The quantum STLS dynamic local field

1. Premises and conventions

P1. System. Non-relativistic electrons of mass m move in a rigid, uniform, neutralising background (jellium). The volume is infinite, the mean density is n and the temperature is zero. The equilibrium state is uniform, isotropic and unpolarised. The interaction is v(r) = e²/r, where e² is the squared elementary charge divided by 4πε₀. Its Fourier transform is v_q = 4πe²/q².

P2. Perturbation. A spin-independent potential energy Φ = φ exp(iq·r − iωt), with q ≠ 0, is treated to first order. The frequency has Im ω > 0, so Φ vanishes in the remote past; a real ω means the limit ω + i0. The induced density is δn exp(iq·r − iωt), and the density response function is χ(q,ω) = δn/φ.

P3. Closure. The two-particle Wigner function is the product of two one-particle Wigner functions and the equilibrium pair distribution function g. This is the Singwi–Tosi–Land–Sjölander (STLS) factorisation applied to Wigner functions. Section 3 states it as a formula.

P4. Occupation. The equilibrium Wigner function, summed over spin, is the Fermi sphere: f₀(p) = 2 for p < k_F and 0 for p > k_F. Here p is a wave vector.

P5. Pair function. g(r) is a given function. The hole h = g − 1 is continuous, and both h and its Fourier transform are absolutely integrable. The static structure factor is

S(k) = 1 + n ∫d³r h(r) exp(−ik·r).   (1)

Notation: [dk] = d³k/(2π)³, and the z axis lies along q. The scales are

k_F = (3π²n)^(1/3),  v_F = ħk_F/m,  E_F = ħ²k_F²/2m,
ω_p² = 4πne²/m,  N₀ = mk_F/(π²ħ²).

With χ₀(q,ω) the response of the non-interacting gas, the local field G is defined by

χ(q,ω) = χ₀(q,ω) / {1 − v_q [1 − G(q,ω)] χ₀(q,ω)}.   (2)

2. Equation of motion

Let ψ_α be the field operator for spin α. Define the one-particle density matrix, with centre r and relative coordinate s, and the two-particle density matrix that is diagonal in the second particle:

ρ(r,s) = Σ_α ⟨ψ_α†(r − s/2) ψ_α(r + s/2)⟩,

ρ₂(r,s;r₂) = Σ_αβ ⟨ψ_α†(r − s/2) ψ_β†(r₂) ψ_β(r₂) ψ_α(r + s/2)⟩.

Time arguments are suppressed. The Wigner function and the local density n(r) are

f(r,p) = ∫d³s exp(−ip·s) ρ(r,s),  n(r) = ρ(r,0) = ∫[dp] f(r,p).   (3)

With the density operator n̂ = Σ_β ψ_β†ψ_β, the Heisenberg equation for the field is

iħ ∂ψ_α(r₁)/∂t = {−ħ²∇₁²/2m + Φ(r₁) + ∫d³r₂ v(r₁ − r₂) [n̂(r₂) − n]} ψ_α(r₁).

The term −n is the background. Apply this equation at r₁ = r + s/2 and its adjoint at r₁′ = r − s/2. The adjoint enters with the opposite sign, so each term appears as a difference between the two points.

• Kinetic term: ∇₁ = ∇_r/2 + ∇_s and ∇₁′ = ∇_r/2 − ∇_s, hence ∇₁² − ∇₁′² = 2∇_r·∇_s.

• Interaction term: in both contributions n̂(r₂) stands between ψ_α† and ψ_α, so both have the expectation value ρ₂.

The result is

iħ ∂ρ/∂t = −(ħ²/m) ∇_r·∇_s ρ + [Φ(r + s/2) − Φ(r − s/2)] ρ + ∫d³r₂ Δv(r − r₂, s) [ρ₂ − nρ],   (4)

where

Δv(R,s) = v(R + s/2) − v(R − s/2).

Equation (4) does not use P3. It is not closed, since it contains ρ₂.

3. Closure and equilibrium

For the spin-summed two-particle Wigner function f₂, P3 reads

f₂(r,p;r₂,p₂) = f(r,p) f(r₂,p₂) g(|r − r₂|).   (5)

Integration with [dp₂] makes the second particle diagonal and turns f(r₂,p₂) into n(r₂). Transforming back from p to s then gives

ρ₂(r,s;r₂) = ρ(r,s) n(r₂) g(|r − r₂|).

Note that g is evaluated at the centre r and does not respond to Φ. With R = r − r₂, the interaction term of (4) becomes

ρ(r,s) ∫d³R Δv(R,s) [n(r − R) g(R) − n].   (6)

In equilibrium n(r − R) = n, and the integral is n ∫d³R Δv(R,s) h(R). Since v is even, Δv is odd in R, while h is even. The integral therefore vanishes for every s. Two consequences follow.

• Any ρ₀(s) independent of r is a stationary solution at Φ = 0. The closure does not select the occupation; P4 does.

• On linearising (6), the term in which δρ multiplies the equilibrium integral drops out.

4. Linearisation

Put ρ = ρ₀(s) + δρ(s) exp(iq·r − iωt), and cancel the common exponential. Equations (4) and (6) give

ħω δρ = −i(ħ²/m) q·∇_s δρ + φ [exp(iq·s/2) − exp(−iq·s/2)] ρ₀ + δn J(s) ρ₀,   (7)

with

J(s) = ∫d³R exp(−iq·R) g(R) Δv(R,s).

Step 1. Write the potential difference as a Fourier integral:

Δv(R,s) = ∫[dk] v_k exp(ik·R) [exp(ik·s/2) − exp(−ik·s/2)].

Step 2. Do the R integral with g = 1 + h and (1):

∫d³R g(R) exp[i(k − q)·R] = (2π)³ δ(k − q) + [S(|q − k|) − 1]/n.

Hence

J(s) = 2i v_q sin(q·s/2) + (2i/n) ∫[dk] v_k [S(|q − k|) − 1] sin(k·s/2).   (8)

The first term is the Hartree field. The second is the field of the hole.

Step 3. Take the Wigner transform (3) of (7). The gradient ∇_s becomes ip, and exp(±ik·s/2) ρ₀(s) becomes f₀(p ∓ k/2). Abbreviate

Δ_k f₀(p) = f₀(p − k/2) − f₀(p + k/2).

Then the Wigner transform δf of δρ obeys

(ħω − ħ²p·q/m) δf(p) = (φ + v_q δn) Δ_q f₀(p) + (δn/n) ∫[dk] v_k [S(|q − k|) − 1] Δ_k f₀(p).   (9)

The factor on the left contains the wave vector q of the disturbance. The hole term transfers a different wave vector k to the electron, and the hole takes up the difference q − k.

5. The local field

For Im ω > 0 the factor on the left of (9) has no zero. Divide by it and integrate with [dp], so that the left side becomes δn. Define the two-wave-vector response

χ₀(q,k;ω) = ∫[dp] [f₀(p − k/2) − f₀(p + k/2)] / (ħω − ħ²p·q/m).   (10)

Setting v = 0 in (9) shows that χ₀(q,q;ω) = χ₀(q,ω), the Lindhard function. With the interaction kept,

δn = χ₀(q,ω) (φ + v_q δn) + (δn/n) ∫[dk] v_k [S(|q − k|) − 1] χ₀(q,k;ω).

Definition (2) is equivalent to

δn = χ₀(q,ω) [φ + v_q (1 − G) δn].

Comparing the two gives the quantum STLS local field:

G(q,ω) = −(1/n) ∫d³k/(2π)³ [χ₀(q,k;ω)/χ₀(q,ω)] (v_k/v_q) [S(|q − k|) − 1].   (11)

It holds under P1–P5 wherever χ₀(q,ω) ≠ 0. The structure factor is static, so the whole frequency dependence comes from the ratio of the two free responses. For g = 1 the local field vanishes, and (2) is the random-phase approximation.

6. Reduction to one integral

Shift p → p + k/2 in the first term of (10) and p → p − k/2 in the second. With

E = ħω − ħ²p·q/m,  d = ħ²k·q/2m,

this gives

χ₀(q,k;ω) = ∫[dp] f₀(p) [1/(E − d) − 1/(E + d)] = ∫[dp] f₀(p) 2d/[(E − d)(E + d)].   (12)

Thus χ₀(q,k;ω) depends on k through k_z alone and is odd in k_z. Introduce the reduced variables

x = q/k_F,  y = k_z/k_F,  ν = ω/(qv_F).

A slice of the Fermi sphere at p_z = k_F τ has the area πk_F²(1 − τ²). Its weight in ∫[dp] f₀ is k_F³(1 − τ²) dτ/(4π²). On that slice

E ∓ d = (ħ²k_F q/m)(ν ∓ y/2 − τ).

Both terms of (12) are therefore values of one function,

L(a) = ∫ from −1 to 1 of dτ (1 − τ²)/(a − τ) = 2a + (1 − a²) ln[(a + 1)/(a − 1)].   (13)

The closed form follows from 1 − τ² = (1 − a²) + (a − τ)(a + τ). The logarithm is on its principal branch, which puts the cut on −1 ≤ a ≤ 1. Collecting the factors,

χ₀(q,k;ω) = (N₀/4x) Λ(ν,y),  Λ(ν,y) = L(ν − y/2) − L(ν + y/2).   (14)

The Lindhard function is the case y = x.

Now integrate (11) over the components of k perpendicular to q. Put ξ = (k² − k_z²)/k_F² and σ(z) = 1 − S(k_F z). Then

d³k = πk_F³ dy dξ,  [dk]/n = (3/8) dy dξ,  v_k/v_q = x²/(y² + ξ),

and |q − k|/k_F = √((y − x)² + ξ). Because Λ is odd in y, the half-line y < 0 folds onto y > 0 with a minus sign:

G(q,ω) = [1/Λ(ν,x)] ∫₀^∞ dy W(x,y) Λ(ν,y),   (15)

W(x,y) = (3x²/8) ∫₀^∞ dξ [σ(√((y − x)² + ξ)) − σ(√((y + x)² + ξ))]/(y² + ξ).   (16)

The weight W is real and independent of frequency. From (13), L(−a*) = −L(a)*, so Λ(−ν*,y) = Λ(ν,y)*. Hence G(q,−ω*) = G(q,ω)*, and G is real at ω = 0 and on the imaginary axis.

7. High-frequency limit

Let ω → ∞ along the positive imaginary axis. In the last form of (12), (E − d)(E + d)/(ħω)² → 1 at fixed p and k. Since ∫[dp] f₀ = n,

ω² χ₀(q,k;ω) → n k·q/m,  χ₀(q,k;ω)/χ₀(q,ω) → k·q/q².

The limit may be taken under the k integral. On the imaginary axis |E ± d| ≥ ħ|ω|, so

|ω² χ₀(q,k;ω)| ≤ n |k·q|/m.

Apart from a bounded factor independent of k, the integrand of (11) is then bounded by |S(|q − k|) − 1|/k. This is integrable by P5, and dominated convergence applies. With v_k/v_q = q²/k²,

G(q,ω) → G_S(q) = −(1/n) ∫d³k/(2π)³ (k·q/k²) [S(|q − k|) − 1].   (17)

G_S is the static STLS local field, the one that the same factorisation gives in the classical kinetic equation. To see this, replace each difference Δ_k f₀ in (9) by its classical form −k·∇_p f₀. The perpendicular components of k then integrate to zero in (10), and χ₀(q,k;ω) is proportional to k_z. The ratio in (11) equals k·q/q² at every frequency, which is (17). The frequency dependence of (11) is thus due to the finite recoil kept in Δ_k f₀.

For section 8 we need G_S in real space. Insert (1) in (17) and use

∫[dk] (k/k²) exp(ik·r) = −i∇[1/(4πr)] = i r̂/(4πr²),

where r̂ is the unit vector along r. With μ the cosine of the angle between r and q, the average of iμ exp(−iqrμ) over directions is the spherical Bessel function j₁(qr). Therefore

G_S(q) = −q ∫₀^∞ dr h(r) j₁(qr).   (18)

8. The third frequency moment

Step 1: moments. The response of the true ground state has the spectral representation

χ(q,ω) = −(2/π) ∫₀^∞ dω′ ω′ Im χ(q,ω′)/(ω² − ω′²).

Define M_l = −(2/π) ∫₀^∞ dω ω^l Im χ(q,ω). If M₃ is finite, then along the imaginary axis

χ = M₁/ω² + M₃/ω⁴ + o(ω⁻⁴).   (19)

Step 2: sum rules. For a uniform, isotropic ground state of the system P1, the f-sum rule and the third-moment sum rule state

M₁ = nq²/m,

M₃/M₁ = (ħq²/2m)² + 2Kq²/m + ω_p² + (n/m) ∫d³r h(r) (1 − cos q·r) ∂²v/∂z².

Here K is the kinetic energy per electron and h the hole of that state.

For r > 0, ∂²v/∂z² = 2e²P₂(μ)/r³, with P₂ the Legendre polynomial. The contact term at r = 0 is removed by the factor 1 − cos q·r. The average of P₂ over directions is zero, and that of P₂(μ) cos(qrμ) is −j₂(qr). The last term of the sum rule is thus −ω_p² G_P(q), with

G_P(q) = −2 ∫₀^∞ dr h(r) j₂(qr)/r,   (20)

and

M₃/M₁ = (ħq²/2m)² + 2Kq²/m + ω_p² [1 − G_P(q)].   (21)

Step 3: expansion of the closure. Expanding 1/(a − τ) in (13) gives

L(a) = 4/(3a) + 4/(15a³) + O(a⁻⁵),

Λ(ν,x) = (4x/3ν²) [1 + (3/5 + x²/4)/ν² + O(ν⁻⁴)].

Let K₀ = 3E_F/5 be the kinetic energy per electron of the Fermi sphere, so that (3/5)v_F²q² = 2K₀q²/m. Then (14) gives

1/χ₀ = (m/nq²) [ω² − (ħq²/2m)² − 2K₀q²/m] + o(1).

By (2), 1/χ = 1/χ₀ − v_q(1 − G). Insert v_q = (m/nq²) ω_p² and the limit (17), and invert:

χ = C₁/ω² + C₃/ω⁴ + o(ω⁻⁴),  C₁ = nq²/m,

C₃/C₁ = (ħq²/2m)² + 2K₀q²/m + ω_p² [1 − G_S(q)].   (22)

Step 4: comparison. C₁ = M₁, so the leading coefficient agrees with the f-sum rule. For the next one, give the closure the hole of the true ground state, taken to satisfy P5, so that the same h enters (21) and (22). Subtraction gives

(M₃ − C₃)/M₁ = 2(K − K₀) q²/m + ω_p² [G_S(q) − G_P(q)].   (23)

Step 5: the difference is not zero. The interaction energy per electron is

u = (n/2) ∫d³r v(r) h(r) = 2πne² ∫₀^∞ dr r h(r).

For small argument j₁(z) → z/3 and j₂(z) → z²/15. These forms also bound |j₁| and |j₂|, and ∫dr r|h| is finite by P5. The limit q → 0 can therefore be taken inside (18) and (20):

ω_p² G_S → −(2/3) u q²/m,  ω_p² G_P → −(4/15) u q²/m.

So G_P/G_S → 2/5, and

(M₃ − C₃)/M₁ → [2(K − K₀) − (2/5) u] q²/m.   (24)

The Fermi sphere minimises the kinetic energy at given density, so K ≥ K₀. The variational principle, with the Fermi sphere as trial state, gives K + u ≤ K₀ + u_x, where u_x < 0 is its exchange energy. Hence u ≤ u_x < 0, and the bracket in (24) is strictly positive.

The closure therefore violates the third-moment sum rule: at small q its coefficient C₃ is too small. There are two separate causes. P4 puts K₀ in place of K, and P3 puts G_S in place of G_P. The second discrepancy remains if K is set equal to K₀.

9. The imaginary part at real frequency

For real a, Im 1/(a − τ + i0) = −πδ(a − τ). Equation (13) gives Im L(a) = −π(1 − a²)₊, where (X)₊ is X for X > 0 and zero otherwise. Hence

Im Λ(ν,y) = −π {[1 − (ν − y/2)²]₊ − [1 − (ν + y/2)²]₊}.   (25)

Take ν > 0 and y > 0. Then |ν − y/2| < ν + y/2, so the brace is positive for |ν − y/2| < 1 and zero otherwise.

For y = x this range is the particle–hole pair continuum,

|ω − ħq²/2m| < qv_F,

whose upper edge is ν = 1 + x/2. But (15) integrates over all y, and each y brings its own band, centred on ν = y/2. The imaginary part of G is therefore not confined to the pair continuum.

Consider ν > 1 + x/2. Both arguments of L in Λ(ν,x) exceed 1. There L is real and decreasing, as the integral in (13) shows, so Λ(ν,x) is real and positive. The second term in the brace of (25) vanishes for every y > 0. Equation (15) becomes

Im G(q,ω) = −[π/Λ(ν,x)] ∫ from 2(ν − 1) to 2(ν + 1) of dy W(x,y) [1 − (ν − y/2)²].   (26)

Its sign follows from one further premise.

P6. S(k) increases strictly with k.

Then σ decreases strictly. For x > 0 and y > 0 we have (y − x)² < (y + x)², so the integrand of (16) is positive and W > 0. By (26),

Im G(q,ω) < 0 at every frequency above the pair continuum.

In that region χ₀ is real, so Im(1/χ) = v_q Im G and

Im χ = −v_q |χ|² Im G > 0.   (27)

A ground state can absorb energy but cannot supply it, which requires Im χ ≤ 0 for ω > 0. Under P1–P6 the closure thus produces spectral weight above the pair continuum, and this weight has the sign of amplification, not of damping.

The free modes follow from the denominator of (2). With the Bohr radius a₀ = ħ²/(me²) and λ = 1/(πk_F a₀), equation (14) gives v_q χ₀ = λΛ(ν,x)/x³. By (15) the denominator is

D(ν) = 1 − (λ/x³) [Λ(ν,x) − ∫₀^∞ dy W(x,y) Λ(ν,y)].   (28)

At a zero of D with Im ν > 0, equation (9) has a solution with φ = 0 and δn ≠ 0. Its amplitude grows as exp(t Im ω).

10. Illustration: jellium at r_s = 2

The density is fixed by n = 3/(4πr_s³a₀³). This gives

k_F = 18.1 nm⁻¹,  E_F = 12.5 eV,  ħω_p = 16.7 eV,  λ = 0.332.

For the pair function take the model

S(k) = 1 − exp(−bk²/k_F²),

with the assumed parameter b = 0.9. All results below that involve S belong to this model. It satisfies P5 and P6, and S(0) = 0 means that the hole contains one electron. Inverting (1),

h(r) = −A exp(−k_F²r²/4b),  A = 3√π/(8b^(3/2)).

Hence g(0) = 1 − A = 0.222, and the interaction energy per electron is

u = −e²k_F/(2√(πb)) = −7.76 eV.

With σ(z) = exp(−bz²), the ξ integral in (16) is

∫₀^∞ dξ exp(−bξ)/(y² + ξ) = exp(by²) E₁(by²),

where E₁ is the exponential integral. The weight is therefore

W(x,y) = (3x²/4) exp(−bx²) sinh(2bxy) E₁(by²).

Choose x = q/k_F = 0.5. The pair continuum then ends at ν = 1.25, that is, at ħω = 15.7 eV. Quadrature of (15) and (26) gives the following values; the last row is the limit (17), evaluated with (18).

ν | ħω (eV) | Re G | Im G
0 | 0 | 0.0970 | 0
1 | 12.5 | 0.0809 | −0.0155
3/2 | 18.8 | 0.127 | −0.0340
2 | 25.1 | 0.121 | −0.00231
3 | 37.6 | 0.110 | −7.19 × 10⁻⁸
i∞ | – | 0.107 | 0

The rows ν = 3/2, 2 and 3 lie above the continuum. In each of them Im G is negative, as section 9 requires.

Equation (26) gives Im G at every frequency above the pair continuum; it is plotted from the edge ν = 1.25 upwards, for x = 0.5 and b = 0.9. The curve is negative throughout, which by (27) means amplification, and its magnitude is largest near the edge and falls rapidly at higher frequency. The vertical line marks the real part ν = 1.51 of the plasmon frequency found below, where Im G is still appreciable.

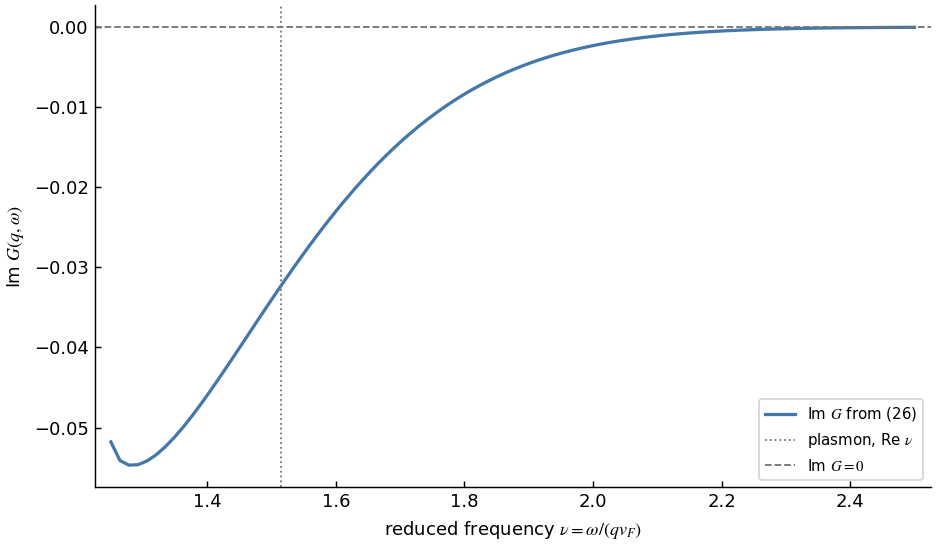

Third moment. At this wave vector G_S = 0.107 and, from (20), G_P = 0.0438. Equation (22) gives

C₃/(C₁ω_p²) = 1.268.

With the same hole and K ≥ K₀, the sum rule (21) demands

M₃/(M₁ω_p²) ≥ 1.331.

The shortfall is at least G_S − G_P = 0.0631.

Plasmon. Solving D(ν) = 0 from (28) by iteration in the upper half-plane, from the starting value ν = 1.514 + 0.018 i, gives ν = 1.51 + 0.0173 i, or

ħω = (19.0 + 0.217 i) eV.

The real part lies above the pair continuum and the imaginary part is positive. In this model the plasmon of the quantum STLS closure is a growing mode, whose amplitude increases by the factor exp(1) in 3.03 fs.